# Width of the one-dimensional Edwards–Wilkinson interface

## Model and result

An interface is described by a single-valued displacement $h(x,t)$, periodic in $x$ with period $L$. For a step on a crystal surface, $x$ runs along the mean step direction and $h$ is the displacement in the surface plane, measured in the frame that moves with the mean step velocity. The Edwards–Wilkinson equation with a flat start is

$$\partial_t h=\nu\,\partial_x^2h+\eta,\qquad h(x,0)=0. \tag{1}$$

The noise has zero mean and the covariance

$$\langle\eta(x,t)\,\eta(x',t')\rangle=2D\,\delta_L(x-x')\,\delta(t-t'), \tag{2}$$

where $\delta_L$ is the delta function repeated with period $L$ and the brackets average over the noise. The constants $\nu$ and $D$ are positive, with dimensions length²/time and length³/time.

The width is measured from the instantaneous mean position $\bar h(t)=L^{-1}\int_0^L h\,dx$:

$$W^2(t)=\left\langle\frac1L\int_0^L\left[h(x,t)-\bar h(t)\right]^2dx\right\rangle. \tag{3}$$

With the scaled time $u=\nu t/L^2$, each of the two routes below gives $W^2$ at all times and the limits

$$W^2\simeq W_0^2(t)\equiv D\sqrt{\frac{2t}{\pi\nu}}\quad(u\to0),\qquad W^2\to W_{\rm sat}^2\equiv\frac{DL}{12\nu}\quad(u\to\infty). \tag{4}$$

## Route 1: Fourier modes

### Variance of one mode

Expand the displacement in plane waves, with $n$ running over all integers:

$$h(x,t)=\sum_n h_n(t)\,e^{ik_nx},\qquad h_n=\frac1L\int_0^L h\,e^{-ik_nx}dx,\qquad k_n=\frac{2\pi n}{L}.$$

Expand $\eta$ in the same way. Inserting (2) in the definition of the coefficients and using the orthogonality of the plane waves gives

$$\langle\eta_n(t)\,\eta_m^*(t')\rangle=\frac{2D}{L}\,\delta_{nm}\,\delta(t-t').$$

Equation (1) separates into $\dot h_n=-\nu k_n^2h_n+\eta_n$. For $h_n(0)=0$ the solution is

$$h_n(t)=\int_0^t e^{-\nu k_n^2s}\,\eta_n(t-s)\,ds.$$

In the average of $|h_n|^2$ the delta function in time removes one of the two integrals, so for $n\ne0$

$$\langle|h_n|^2\rangle=\frac{2D}{L}\int_0^t e^{-2\nu k_n^2s}\,ds=\frac{D}{\nu Lk_n^2}\left(1-e^{-2\nu k_n^2t}\right). \tag{5}$$

The mode $n=0$ is the mean position $\bar h$. It has no restoring term, and the same integral gives $\langle\bar h^2\rangle=2Dt/L$.

### Sum over modes

Subtracting $\bar h$ in (3) removes the mode $n=0$. Parseval's theorem then gives $W^2=\sum_{n\ne0}\langle|h_n|^2\rangle$. The modes $n$ and $-n$ contribute equally, so

$$W^2(t)=\frac{DL}{2\pi^2\nu}\sum_{n=1}^\infty\frac{1-e^{-8\pi^2n^2u}}{n^2}. \tag{6}$$

### Saturation

Each term is bounded by $1/n^2$, so the limit $u\to\infty$ may be taken under the sum. With $\sum_{n\ge1}n^{-2}=\pi^2/6$,

$$W_{\rm sat}^2=\frac{DL}{2\pi^2\nu}\cdot\frac{\pi^2}{6}=\frac{DL}{12\nu}.$$

The remaining deficit is

$$1-\frac{W^2}{W_{\rm sat}^2}=\frac{6}{\pi^2}\sum_{n=1}^\infty\frac{e^{-n^2t/\tau}}{n^2},\qquad\tau=\frac{L^2}{8\pi^2\nu}. \tag{7}$$

Keeping the first term gives a lower bound, and replacing every exponential by the first gives an upper bound. The deficit therefore lies between $(6/\pi^2)e^{-t/\tau}$ and $e^{-t/\tau}$.

### Early times

Define

$$A(k)=\frac{1-e^{-2\nu k^2t}}{k^2}=\int_0^{2\nu t}e^{-bk^2}\,db.$$

With the mode spacing $\Delta k=2\pi/L$, equation (6) reads

$$W^2=\frac{D}{\pi\nu}\,\Delta k\sum_{n=1}^\infty A(n\,\Delta k).$$

The integral form shows that $A$ decreases for $k>0$, starting from $A(0)=2\nu t$. Comparing the rectangles of the sum with the area under the curve gives

$$\int_0^\infty A\,dk-\Delta k\,A(0)\;\le\;\Delta k\sum_{n=1}^\infty A(n\,\Delta k)\;\le\;\int_0^\infty A\,dk.$$

The area follows by doing the Gaussian integral over $k$ first:

$$\int_0^\infty A\,dk=\int_0^{2\nu t}\frac12\sqrt{\frac{\pi}{b}}\,db=\sqrt{2\pi\nu t}.$$

Multiplication by $D/(\pi\nu)$ turns this area into $W_0^2$, and the inequalities become

$$W_0^2-\frac{4Dt}{L}\;\le\;W^2\;\le\;W_0^2. \tag{8}$$

The gap between the bounds, divided by $W_0^2$, is $\sqrt{8\pi u}$. It vanishes as $u\to0$, which proves the early-time law in (4).

## Route 2: heat kernel and images

### Response to a point disturbance

On the infinite line, a unit disturbance of the noise-free equation spreads after a time $s$ into a Gaussian of variance $2\nu s$. Adding its images at all multiples of $L$ gives the periodic kernel

$$G(x,s)=\frac{1}{\sqrt{4\pi\nu s}}\sum_{m=-\infty}^{\infty}\exp\left[-\frac{(x-mL)^2}{4\nu s}\right]. \tag{9}$$

It solves $\partial_sG=\nu\,\partial_x^2G$ with $G(x,0)=\delta_L(x)$, is even in $x$, and integrates to 1 over a period. It also obeys the composition rule

$$\int_0^L G(x-y,s)\,G(y,s')\,dy=G(x,s+s'). \tag{10}$$

To obtain (10), use one image sum to unfold the integral onto the whole line. Each remaining term is a convolution of two Gaussians, whose variances add.

By superposition, the solution of (1) is

$$h(x,t)=\int_0^t ds\int_0^L dy\;G(x-y,s)\,\eta(y,t-s).$$

Averaging over $x$ replaces $G$ by $1/L$. The deviation $\psi=h-\bar h$ is therefore the same integral with the kernel $K=G-1/L$. This kernel has zero spatial mean. It also obeys (10), since the three extra terms in the product integrate to $-1/L-1/L+1/L=-1/L$.

### Covariance

Multiply two such integrals and average with (2). The delta functions set the two source points and the two source times equal, and the composition rule does the remaining space integral:

$$C(r,t)\equiv\langle\psi(x+r,t)\,\psi(x,t)\rangle=2D\int_0^tK(r,2s)\,ds. \tag{11}$$

The covariance is independent of $x$, so $W^2=C(0,t)$. With (9),

$$W^2=2D\int_0^t\left[\frac{1}{\sqrt{8\pi\nu s}}\sum_{m=-\infty}^{\infty}e^{-m^2L^2/(8\nu s)}-\frac1L\right]ds. \tag{12}$$

### Time integral and early times

The term $m=0$ integrates to $4D\sqrt t/\sqrt{8\pi\nu}=W_0^2$, and the constant gives $-2Dt/L$. For the images introduce

$$\varphi(z)=e^{-z^2}-\sqrt\pi\,z\,\operatorname{erfc}z,\qquad\varphi'(z)=-\sqrt\pi\,\operatorname{erfc}z,$$

where erfc is the complementary error function. For $b>0$, differentiation gives

$$\frac{d}{ds}\left[2\sqrt s\;\varphi\!\left(\frac{b}{\sqrt s}\right)\right]=\frac{e^{-b^2/s}}{\sqrt s},$$

and the bracket vanishes as $s\to0$. Setting $b=|m|L/\sqrt{8\nu}$ and pairing $m$ with $-m$ yields

$$W^2(t)=D\sqrt{\frac{2t}{\pi\nu}}\left[1+2\sum_{m=1}^\infty\varphi\!\left(\frac{m}{\sqrt{8u}}\right)\right]-\frac{2Dt}{L}. \tag{13}$$

For $z>0$ the function $\varphi$ decreases to zero, so it is positive, and by its definition it is smaller than $e^{-z^2}$. Since $m^2\ge m$, the image sum is bounded by a geometric series in $q=e^{-1/(8u)}$:

$$\frac{W^2}{W_0^2}=1-\sqrt{2\pi u}+R,\qquad0<R<\frac{2q}{1-q}. \tag{14}$$

As $u\to0$ the right-hand side tends to 1, which proves the early-time law again. The leading correction, $-\sqrt{2\pi u}$, comes from subtracting the mean position.

### Saturation

We first show that (11) converges as $t\to\infty$. Let $Q(s)=\int_0^LK^2dx$. The heat equation and an integration by parts give

$$\frac{dQ}{ds}=-2\nu\int_0^L(\partial_xK)^2dx.$$

Because $K$ has zero mean, it vanishes at some point. Integrating $\partial_xK$ from that point and applying the Cauchy–Schwarz inequality gives $K^2\le L\int_0^L(\partial_xK)^2dx$, and hence $Q\le L^2\int_0^L(\partial_xK)^2dx$. Thus $dQ/ds\le-2\nu Q/L^2$, and $Q$ decays at least exponentially. The composition rule and the same inequality give $|K(x,2s)|\le Q(s)$, so $K$ decays too. At small $s$ it grows no faster than $s^{-1/2}$, which is integrable.

The function $g(x)=\int_0^\infty K(x,s)\,ds$ therefore exists, and (11) gives $C(r,\infty)=D\,g(r)$. Integrating the heat equation for $K$ over all times gives

$$\nu\,g''(x)=K(x,\infty)-K(x,0)=\frac1L-\delta_L(x).$$

Between the delta functions $g$ is a parabola. Periodicity, $g(0)=g(L)$, fixes its linear term, and zero mean fixes its constant:

$$g(x)=\frac{1}{2\nu L}\left(x^2-Lx+\frac{L^2}{6}\right),\qquad0\le x\le L. \tag{15}$$

Its slope jumps by $-1/\nu$ at $x=0$, as the delta function requires. The saturated width is

$$W_{\rm sat}^2=D\,g(0)=\frac{DL}{12\nu}.$$

## What each route assumes

**Shared premises.** Both routes use the linear equation (1) with constant positive $\nu$, the additive white noise (2), a flat start, periodic boundaries and the definition (3). Both work with first and second moments of the noise, so neither requires Gaussian statistics.

**Route 1** assumes that plane waves decouple the dynamics and have uncorrelated noise amplitudes. Both properties follow from translation invariance on the ring. Its tools are Parseval's theorem, the sum of $1/n^2$ and the monotonicity of $A(k)$.

The sum (6) includes arbitrarily short wavelengths. If modes with $|n|>N$ are removed, the bound $\sum_{n>N}n^{-2}<1/N$ shows that $W^2$ falls by less than $6W_{\rm sat}^2/(\pi^2N)$ at any time.

**Route 2** assumes the Gaussian kernel of the infinite line and builds periodicity from images. It needs the noise to be uncorrelated in space and time to reduce the product of two kernels to (11). Its saturation value rests on the decay of $K$ and on a static boundary-value problem. It uses no Fourier series, so the equality of (6) and (13) is a consequence of the two derivations.

**The role of periodicity.** Equation (15) gives the saturated mean-square difference between two points a distance $r\le L$ apart:

$$H(r)=2D\,[g(0)-g(r)]=\frac D\nu\,r\left(1-\frac rL\right).$$

The variance of $h$ about its own mean in a window of length $\ell\le L$ is half the squared difference averaged over all pairs of points in the window. Hence

$$W_\ell^2=\frac{1}{\ell^2}\int_0^\ell(\ell-r)\,H(r)\,dr=\frac D\nu\left(\frac\ell6-\frac{\ell^2}{12L}\right). \tag{16}$$

For $\ell=L$ this returns (4). For $L\to\infty$ at fixed $\ell$ it tends to $D\ell/(6\nu)$, twice the value for a periodic segment of length $\ell$. The factor $1/12$ thus belongs to the periodic boundary condition.

## A model step during slow growth

As a model of a step on GaAs(001), take a periodic segment with $L$ = 500 nm at $T$ = 850 K. Give it the free energy $\mathcal F=\tfrac12\tilde\beta\int_0^L(\partial_xh)^2dx$, with stiffness $\tilde\beta$, and let it relax locally with a kinetic coefficient $\Gamma$:

$$\partial_th=-\frac{\Gamma}{k_BT}\,\frac{\delta\mathcal F}{\delta h}+\eta.$$

Slow growth is taken to mean that the flux adds a uniform velocity and leaves the relaxation and the noise as they are in equilibrium. In the moving frame this is (1) with $\nu=\Gamma\tilde\beta/(k_BT)$.

In terms of modes, $\mathcal F=\tilde\beta L\sum_{n\ge1}k_n^2|h_n|^2$. Classical equipartition for the real and imaginary parts of $h_n$ gives $\langle|h_n|^2\rangle=k_BT/(\tilde\beta Lk_n^2)$. Comparison with the long-time limit of (5) fixes $D=\Gamma$, so

$$W_{\rm sat}^2=\frac{k_BT\,L}{12\tilde\beta}.$$

We assume $\tilde\beta$ = 0.2 eV/nm and $\Gamma$ = 100 nm³/s. The following numbers belong to this model and are not measured properties of GaAs. They are $\nu$ = 273 nm²/s, $\tau$ = 11.6 s and $W_{\rm sat}^2$ = 15.26 nm², or $W_{\rm sat}$ = 3.91 nm. The two series agree at each of the tabulated times.

| $t$ (s) | $u$ | $W^2$ from modes (nm²) | $W^2$ from images (nm²) | $W_0^2$ (nm²) |
|---|---|---|---|---|
| 0.1 | 1.09 × 10⁻⁴ | 1.487 | 1.487 | 1.527 |
| 1 | 0.00109 | 4.429 | 4.429 | 4.829 |
| 10 | 0.0109 | 11.27 | 11.27 | 15.27 |
| 30 | 0.0328 | 14.56 | 14.56 | 26.45 |
| 100 | 0.109 | 15.26 | 15.26 | 48.29 |

The two limiting laws in (4) cross at

$$t_\times=\frac{\pi}{2\nu}\left(\frac{L}{12}\right)^2,$$

which is 9.99 s for the model step. At that time (14) gives $W^2/W_{\rm sat}^2=1-\pi/12+R$, which equals 0.738 for any $\nu$, $D$ and $L$. If the 500 nm segment is instead a window on a saturated step whose length tends to infinity, (16) gives a width of 5.52 nm.

How well do the two limiting laws in (4) describe the width near their crossing? The plot compares them with the full result (6) for the periodic model step, with $L$ = 500 nm, $\nu$ = 273 nm²/s and $D$ = 100 nm³/s: $W^2$ stays below both and reaches only 0.738 of their common value at $t_\times$. The curve $W_0^2-2Dt/L$, which is (13) without the images, follows the full result beyond $t_\times$, so the shortfall there comes almost entirely from subtracting the mean position.

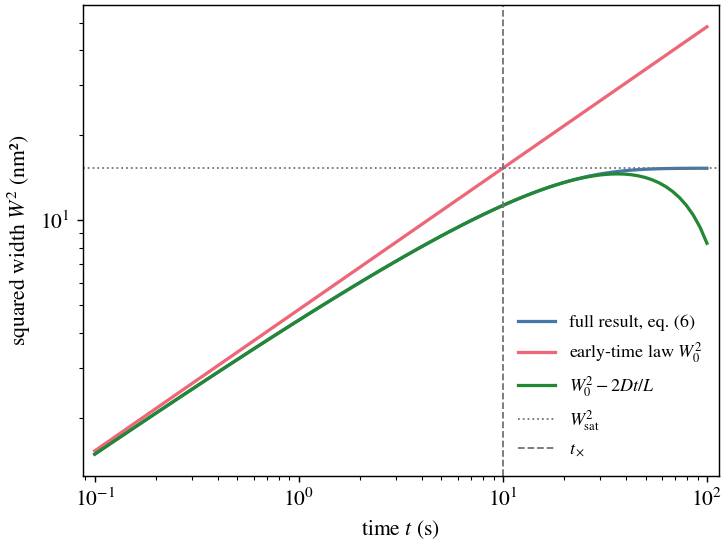

